# Appendix: Photocurrent of a depleted semiconductor junction

An n-type semiconductor fills the half-space $x\ge 0$. Its surface $x=0$ touches an electrolyte or a metal, and an ohmic contact lies deep in the bulk. Monochromatic light enters through $x=0$ and travels towards larger $x$. The photocurrent follows from three steps: the width of the depletion layer, the holes generated inside that layer, and the holes that diffuse into it from the neutral bulk.

## 1. Premises and conventions

The symbol $q$ is the positive elementary charge, $\varepsilon$ the permittivity of the semiconductor (relative permittivity times $\varepsilon_0$), $N$ the density of ionised donors, $\alpha$ the absorption coefficient, and $\Phi$ the number of photons per area and time that have just passed the surface into the semiconductor. The photocurrent density $J$ is the current density in the light minus that in the dark at the same electrode potential. It counts as positive when conventional current flows from the semiconductor into the electrolyte or metal.

The premises are:

1. **Sharp depletion.** $N$ is uniform. The charge density is $qN$ for $0<x<W$ and zero for $x>W$. Light does not change it.
2. **Potential drop.** Every change of the electrode potential $V$ falls across the depletion layer. At the flat-band potential $V_{\mathrm{fb}}$ the band bending is zero.
3. **Absorption.** The photon flux decays as $e^{-\alpha x}$, with $\alpha$ independent of position and potential. Each absorbed photon makes one electron-hole pair.
4. **Full collection in the layer.** No photogenerated hole recombines in $0<x<W$ or at the surface. The light-induced current through $x=0$ is carried by holes.
5. **Diffusion in the bulk.** For $x>W$ there is no field. Holes have a constant diffusion coefficient $D$ and recombine at the rate $(p-p_0)/\tau$, where $p$ is their density, $p_0$ its equilibrium value and $\tau$ a constant lifetime.
6. **Edge condition.** The hole density at $x=W$ is zero, in the light and in the dark.
7. **Steady state in one dimension.** All quantities depend on $x$ alone and are constant in time.

The hole diffusion length is $L=\sqrt{D\tau}$. The internal quantum efficiency is

$$
\eta=\frac{J}{q\Phi}.
\tag{1}
$$

## 2. Width of the depletion layer

Let $E(x)$ be the electric field along $+x$ and $\varphi(x)$ the electrostatic potential, with $\varphi=0$ in the neutral bulk. Gauss's law in the layer reads $dE/dx=qN/\varepsilon$. The field vanishes at $x=W$, so integration from $x$ to $W$ gives

$$
E(x)=-\frac{qN}{\varepsilon}(W-x),\qquad 0\le x\le W .
\tag{2}
$$

The field is negative. It points to the surface and drives holes there.

From $d\varphi/dx=-E$ and $\varphi(W)=0$, a second integration gives

$$
\varphi(x)=-\frac{qN}{2\varepsilon}(W-x)^2 .
\tag{3}
$$

The band bending, expressed as a voltage, is the potential of the bulk minus that of the surface:

$$
U=\varphi(W)-\varphi(0)=\frac{qN W^2}{2\varepsilon}.
\tag{4}
$$

The energy of an electron is $-q\varphi$, so a positive $U$ means bands that bend upwards towards the surface by $qU$.

A more positive electrode potential raises the bulk relative to the electrolyte. By premise 2 the whole change appears in $U$, hence

$$
U=V-V_{\mathrm{fb}},\qquad
W=\sqrt{\frac{2\varepsilon\,(V-V_{\mathrm{fb}})}{qN}},\qquad V>V_{\mathrm{fb}} .
\tag{5}
$$

For a Schottky junction $V$ is the potential of the semiconductor's ohmic contact relative to the metal. With zero applied voltage $U$ equals the built-in voltage $V_{\mathrm{bi}}$, so $V_{\mathrm{fb}}=-V_{\mathrm{bi}}$, and a positive $V$ is a reverse bias.

## 3. Holes generated in the depletion layer

By premise 3 the generation rate per volume is the loss of photon flux per length,

$$
G(x)=-\frac{d}{dx}\left(\Phi e^{-\alpha x}\right)=\alpha\Phi e^{-\alpha x}.
\tag{6}
$$

Let $F(x)$ be the light-induced change of the hole flux, counted as positive towards the surface. In a slab between $x$ and $x+dx$, the flux leaving on the surface side is $F(x)$ and the flux entering on the bulk side is $F(x+dx)$. In the steady state, and without recombination of photogenerated holes, the difference equals the generation in the slab:

$$
F(x)-F(x+dx)=G(x)\,dx
\quad\Longrightarrow\quad
\frac{dF}{dx}=-G(x),\qquad 0<x<W .
\tag{7}
$$

Integration over the layer yields

$$
F(0)=F(W)+\int_0^W \alpha\Phi e^{-\alpha x}\,dx
=F(W)+\Phi\left(1-e^{-\alpha W}\right).
\tag{8}
$$

By premise 4 the photocurrent is $J=qF(0)$. The total current density in a one-dimensional steady state is the same at every $x$, so this is also the light-induced current through the ohmic contact. The remaining unknown is $F(W)$, the supply from the bulk.

## 4. Holes that diffuse in from the bulk

### The equation for the light-induced density

Let $y=x-W$ be the distance from the depletion edge. In the light, premise 5 and the steady state give

$$
D\frac{d^2p}{dy^2}-\frac{p-p_0}{\tau}+\alpha\Phi e^{-\alpha W}e^{-\alpha y}=0,\qquad y>0 .
\tag{9}
$$

In the dark the same equation holds without the last term. Let $u$ be the density in the light minus that in the dark. Subtraction removes $p_0$, and with $D\tau=L^2$ the result is

$$
\frac{d^2u}{dy^2}-\frac{u}{L^2}=-\frac{\alpha\Phi}{D}\,e^{-\alpha W}e^{-\alpha y}.
\tag{10}
$$

The densities in the light and in the dark are both zero at the edge, so $u(0)=0$. Far from the surface the generation vanishes and both densities tend to $p_0$, so $u\to0$ as $y\to\infty$.

The dark problem has the solution $p=p_0(1-e^{-y/L})$. It carries the hole flux $Dp_0/L$ towards the surface. This part belongs to the dark current, and the definition of $J$ as a difference removes it.

### Solution

Take first $\alpha L\ne1$. The trial function $A e^{-\alpha y}$ in equation (10) requires

$$
A\left(\alpha^2-\frac1{L^2}\right)=-\frac{\alpha\Phi}{D}e^{-\alpha W}
\quad\Longrightarrow\quad
A=\frac{\alpha\Phi L^2 e^{-\alpha W}}{D\,(1-\alpha^2L^2)} .
\tag{11}
$$

The general solution adds multiples of $e^{y/L}$ and $e^{-y/L}$. The growing exponential is excluded by $u\to0$ at infinity. The condition $u(0)=0$ fixes the coefficient of the decaying one at $-A$, so

$$
u(y)=\frac{\alpha\Phi L^2 e^{-\alpha W}}{D\,(1-\alpha^2L^2)}
\left(e^{-\alpha y}-e^{-y/L}\right).
\tag{12}
$$

This density is positive for $y>0$: for $\alpha L<1$ the prefactor and the bracket are both positive, and for $\alpha L>1$ both are negative.

### Flux at the depletion edge

The diffusive flux along $+x$ is $-D\,du/dy$. The flux towards the surface is therefore $+D\,du/dy$, and at the edge

$$
F(W)=D\left.\frac{du}{dy}\right|_{0}
=DA\left(\frac1L-\alpha\right)
=\frac{\alpha\Phi L\,(1-\alpha L)\,e^{-\alpha W}}{(1-\alpha L)(1+\alpha L)} .
\tag{13}
$$

The factor $1-\alpha L$ cancels:

$$
F(W)=\Phi\,\frac{\alpha L}{1+\alpha L}\,e^{-\alpha W}.
\tag{14}
$$

For $\alpha L=1$ the source in equation (10) has the same form as a homogeneous solution. Direct substitution confirms that

$$
u(y)=\frac{\Phi}{2D}\,e^{-W/L}\,y\,e^{-y/L}
\tag{15}
$$

then satisfies the equation and both boundary conditions. Its edge flux is $\Phi e^{-W/L}/2$, which is equation (14) at $\alpha L=1$. Equation (14) thus holds for every positive $\alpha L$.

### The same flux from a collection probability

A second route obtains the flux without solving for $u$. Write the generation rate in the bulk as $g(y)$, so that $u''-u/L^2=-g/D$, where primes denote derivatives with respect to $y$. The function $f(y)=e^{-y/L}$ obeys $f''=f/L^2$ and $f(0)=1$. Then

$$
\frac{d}{dy}\left(fu'-uf'\right)=fu''-uf''
=f\left(u''-\frac{u}{L^2}\right)=-\frac{fg}{D}.
\tag{16}
$$

Integrate from zero to infinity. The upper boundary term vanishes because $f$ and $f'$ decay while $u$ and $u'$ stay bounded. At the lower boundary $u=0$ and $f=1$. Hence

$$
D\,u'(0)=\int_0^\infty e^{-y/L}\,g(y)\,dy .
\tag{17}
$$

A hole generated at distance $y$ from the edge therefore contributes to the current with probability $e^{-y/L}$. For $g=\alpha\Phi e^{-\alpha W}e^{-\alpha y}$ the integral is

$$
\alpha\Phi e^{-\alpha W}\int_0^\infty e^{-(\alpha+1/L)y}\,dy
=\frac{\alpha\Phi e^{-\alpha W}}{\alpha+1/L}
=\Phi\,\frac{\alpha L}{1+\alpha L}e^{-\alpha W},
\tag{18}
$$

in agreement with equation (14).

## 5. The Gärtner photocurrent

Insertion of equation (14) into equation (8) gives

$$
J=q\Phi\left[1-e^{-\alpha W}+\frac{\alpha L}{1+\alpha L}e^{-\alpha W}\right].
\tag{19}
$$

The two exponential terms combine through $1-\alpha L/(1+\alpha L)=1/(1+\alpha L)$:

$$
\boxed{\,J=q\Phi\left[1-\frac{e^{-\alpha W}}{1+\alpha L}\right]\,}
\tag{20}
$$

The subtracted term has a direct meaning. The light-induced recombination in the bulk, per area and time, is

$$
\int_0^\infty\frac{u}{\tau}\,dy
=\frac{DA}{L^2}\left(\frac1\alpha-L\right)
=\frac{\Phi e^{-\alpha W}}{1+\alpha L}.
\tag{21}
$$

Collected and recombined holes add up to $\Phi$, so the solution conserves the number of carriers. The quantity $1-\eta$ is the fraction of entering photons whose holes recombine in the bulk.

## 6. The straight line and its inversion

Equations (1) and (20) give $1-\eta=e^{-\alpha W}/(1+\alpha L)$. Define $Y=-\ln(1-\eta)$. The logarithm separates the two lengths:

$$
Y=\alpha W+\ln(1+\alpha L).
\tag{22}
$$

With $W$ from equation (5),

$$
Y=b+s\sqrt{V-V_{\mathrm{fb}}},\qquad
s=\alpha\sqrt{\frac{2\varepsilon}{qN}},\qquad
b=\ln(1+\alpha L).
\tag{23}
$$

The diffusion length shifts the line and leaves its slope unchanged. The donor density sets the slope and leaves the intercept unchanged. Solving for the two unknowns gives

$$
N=\frac{2\varepsilon\alpha^2}{q s^2},\qquad
L=\frac{e^{b}-1}{\alpha}.
\tag{24}
$$

The inversion needs $\alpha$, $\varepsilon$ and $V_{\mathrm{fb}}$ as inputs. The intercept is the extrapolation of the line to $V=V_{\mathrm{fb}}$. The premises have to hold at the potentials where $\eta$ is read, and need not hold at the flat-band potential itself.

**Short diffusion length.** For $t>0$ the inequality $1-t<1/(1+t)<1$ holds. Integration from zero to $\alpha L$ gives

$$
\alpha L-\frac{(\alpha L)^2}{2}<\ln(1+\alpha L)<\alpha L .
\tag{25}
$$

So $Y$ differs from $\alpha(W+L)$ by less than $(\alpha L)^2/2$. To first order in $\alpha L$ the junction collects from a layer of thickness $W+L$.

**Photons that do not enter.** Let a fraction $T$ of the incident photons pass into the semiconductor. The external quantum efficiency is then $T\eta$, and

$$
1-T\eta=(1-T)+\frac{T e^{-\alpha W}}{1+\alpha L}.
\tag{26}
$$

For $0<T<1$ this is a positive constant plus an exponential in $W$, and its logarithm is not linear in $W$. The line of equation (23) therefore requires the internal efficiency.

## 7. Errors of the extracted diffusion length

Differentiation of $L=(e^b-1)/\alpha$ at fixed $\alpha$, with $e^b=1+\alpha L$, gives

$$
\delta L=\frac{e^b}{\alpha}\,\delta b=\left(\frac1\alpha+L\right)\delta b .
\tag{27}
$$

An error of the intercept is thus multiplied by a length larger than the absorption length $1/\alpha$, however short $L$ is.

An error of the flat-band potential enters the intercept as follows. Let the assumed value be $V_{\mathrm{fb}}+\delta$, with a small positive $\delta$, and let the line pass through two readings at the true band bendings $U_a<U_b$, with $\delta<U_a$. Write $a=\sqrt{U_a}$ and $c=\sqrt{U_b}$ for the true abscissas, and $a'=\sqrt{U_a-\delta}$ and $c'=\sqrt{U_b-\delta}$ for the assumed ones. The ordinates are $b+sa$ and $b+sc$. The line through the points $(a',b+sa)$ and $(c',b+sc)$ has the slope and intercept

$$
s'=s\,\frac{c-a}{c'-a'},\qquad
b'=b+s\,\frac{ac'-ca'}{c'-a'} .
\tag{28}
$$

To first order in $\delta$, $a'=a-\delta/(2a)$ and $c'=c-\delta/(2c)$. The numerator becomes

$$
ac'-ca'=\frac{\delta}{2}\left(\frac ca-\frac ac\right)
=\frac{\delta\,(c-a)(c+a)}{2ac},
\tag{29}
$$

and the denominator is $c-a$ to lowest order. Therefore

$$
b'-b=\frac{s\,\delta}{2}\left(\frac1{\sqrt{U_a}}+\frac1{\sqrt{U_b}}\right).
\tag{30}
$$

A flat-band potential assumed too positive makes the diffusion length appear too long. It also makes the donor density appear too high. Since $c'^2-a'^2=c^2-a^2$ and $c'+a'<c+a$, the difference $c'-a'$ exceeds $c-a$. The apparent slope is then too small, and $N$ varies as $1/s^2$.

## 8. Numerical illustration: a model hematite photoanode

The model is an n-type hematite photoanode with hole diffusion lengths of 2, 3 and 4 nm. Its relative permittivity of 30, donor density of 10¹⁹ cm$^{-3}$ and absorption coefficient of 10⁵ cm$^{-1}$ are assumed. The results belong to this model and are not measured properties of hematite. The entering photon flux is 10¹⁶ cm$^{-2}$ s$^{-1}$.

Equations (5) and (20) give the depletion widths and internal quantum efficiencies:

| $V-V_{\mathrm{fb}}$ (V) | $W$ (nm) | $\eta$, $L=$ 2 nm | $\eta$, $L=$ 3 nm | $\eta$, $L=$ 4 nm |
|---|---|---|---|---|
| 0.25 | 9.10 | 0.105 | 0.114 | 0.122 |
| 0.5 | 12.9 | 0.138 | 0.146 | 0.155 |
| 1 | 18.2 | 0.183 | 0.191 | 0.199 |

For $L=$ 3 nm and a band bending of 1 V the photocurrent density is 0.306 mA cm$^{-2}$. The fraction of it that diffuses in from the bulk, equation (14) divided by $\Phi\eta$, is 0.127.

The line through the first and last efficiencies for $L=$ 3 nm has the slope $s=$ 0.182 V$^{-1/2}$ and the intercept $b=$ 0.0296. Equation (24) turns these back into a donor density of 1.00 × 10¹⁹ cm$^{-3}$ and a diffusion length of 3 nm.

The distinction between the shortest and the longest diffusion length rests on small differences. At a band bending of 0.25 V the two efficiencies differ by 0.0172, and the two intercepts differ by 0.0194.

Now let the flat-band potential be assumed 50 mV too positive, with the same two efficiencies for $L=$ 3 nm. Equation (28) gives an apparent diffusion length of 4.44 nm and an apparent donor density of 1.11 × 10¹⁹ cm$^{-3}$. The first-order shift of $L$ from equations (27) and (30) is 1.41 nm, and the shift from equation (28) is 1.44 nm. In this model the flat-band error alone moves the extracted length from the middle of the range to a value above its upper end.

The flat-band error $\delta$ is varied in the plot of the apparent diffusion length, with the true length of 3 nm, the donor density, the absorption coefficient and the two readings at true band bendings of 0.25 V and 1 V held fixed. The apparent length from equation (28) grows slightly faster than the first-order result from equations (27) and (30), and it crosses the upper end of the model's range before the error reaches 50 mV.

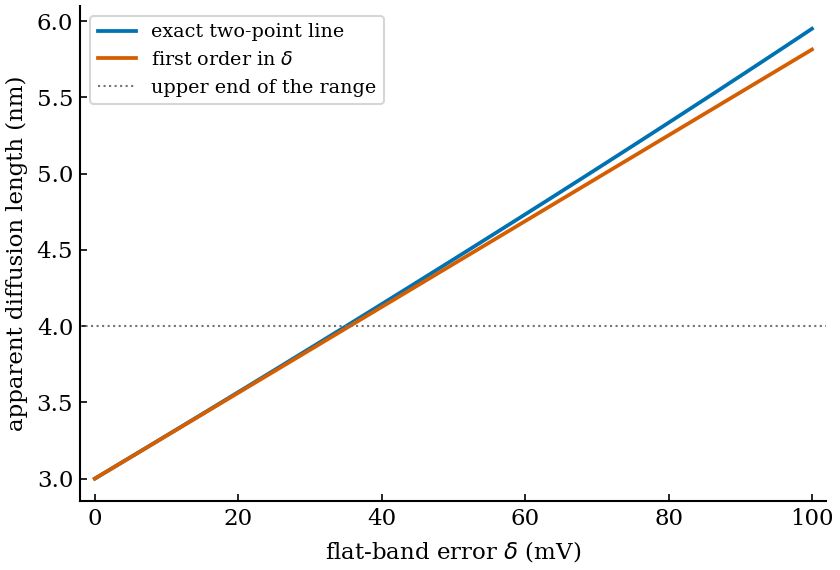

